# Two moving levels, one steady gap

Take a model Ce³⁺ ion: one 4f electron surrounded by an octahedron of six point charges $-e$, with round model parameters. Spin–orbit coupling of strength $\zeta$ puts the $J=7/2$ states $\tfrac72\zeta$ above the $J=5/2$ states. The crystal field splits $J=5/2$ into a lower doublet $\Gamma_7$ and an upper quartet $\Gamma_8$, 34.6 meV apart if $J=7/2$ is ignored. The curves show what changes when all 14 f states are allowed to mix.

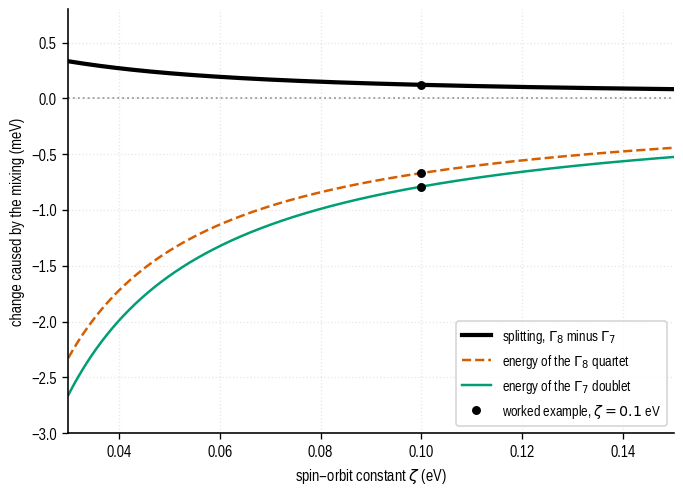

## Reading the shifts

**1. Why do both coloured curves lie below zero?**

The field couples each level to a partner of the same symmetry in $J=7/2$. Both partners lie above, so both levels are pushed down, by roughly $V^2/(\tfrac72\zeta)$, where $V$ is the coupling. This can be tested: halving $\zeta$ should double the depth. Compare the teal curve at 0.05 and 0.10 eV.

**2. The levels move down, so why does their splitting grow?**

The splitting registers only the difference between the two shifts. See which coloured curve is deeper: it belongs to the level that was already lower, so the gap opens. The black curve's height is the vertical distance between the coloured ones. At the dots it is only about 0.12 meV, a small fraction of either shift.

## Where the near-cancellation comes from

**3. How strong are the two couplings?**

At $\zeta=0.1$ eV the multiplets are 350 meV apart. Multiply the depth of each coloured dot by 350 meV and take the square root. The teal dot gives $V\approx17$ meV, the orange one about 15 meV. Both are small beside 350 meV, so each level moves by less than 1 meV; that alone keeps the 34.6 meV splitting steady to within about 2%. Because the couplings are also nearly equal, most of even this shift cancels, leaving a change of about 0.35%.

**4. Does cubic symmetry force them to be nearly equal?**

Only in part. Without spin–orbit coupling, this field splits the f orbitals into a singlet at −42.2 meV and two triplets at −8.7 and +22.8 meV. Within $J=5/2$, $\Gamma_7$ combines the singlet and the lower triplet with weights 3/7 and 4/7; $\Gamma_8$ combines the two triplets with weights 5/14 and 9/14. For such a two-part state, the coupling to its partner is the root of the product of the weights, times the orbital spacing:

$$V_7=\sqrt{\tfrac37\cdot\tfrac47}\times33.5\approx16.6\ \text{meV},$$

$$V_8=\sqrt{\tfrac5{14}\cdot\tfrac9{14}}\times31.5\approx15.1\ \text{meV}.$$

Symmetry and spin–orbit coupling fix the weights, and the two roots happen to be close. The spacings depend on the field, and here they are also close. Halve the upper spacing alone, and the orange shift would shrink to about a quarter; the black curve would then rise to most of the teal curve's depth. The near-cancellation therefore belongs to this particular field. The smallness of the shifts themselves has a different source: couplings much weaker than $\tfrac72\zeta$.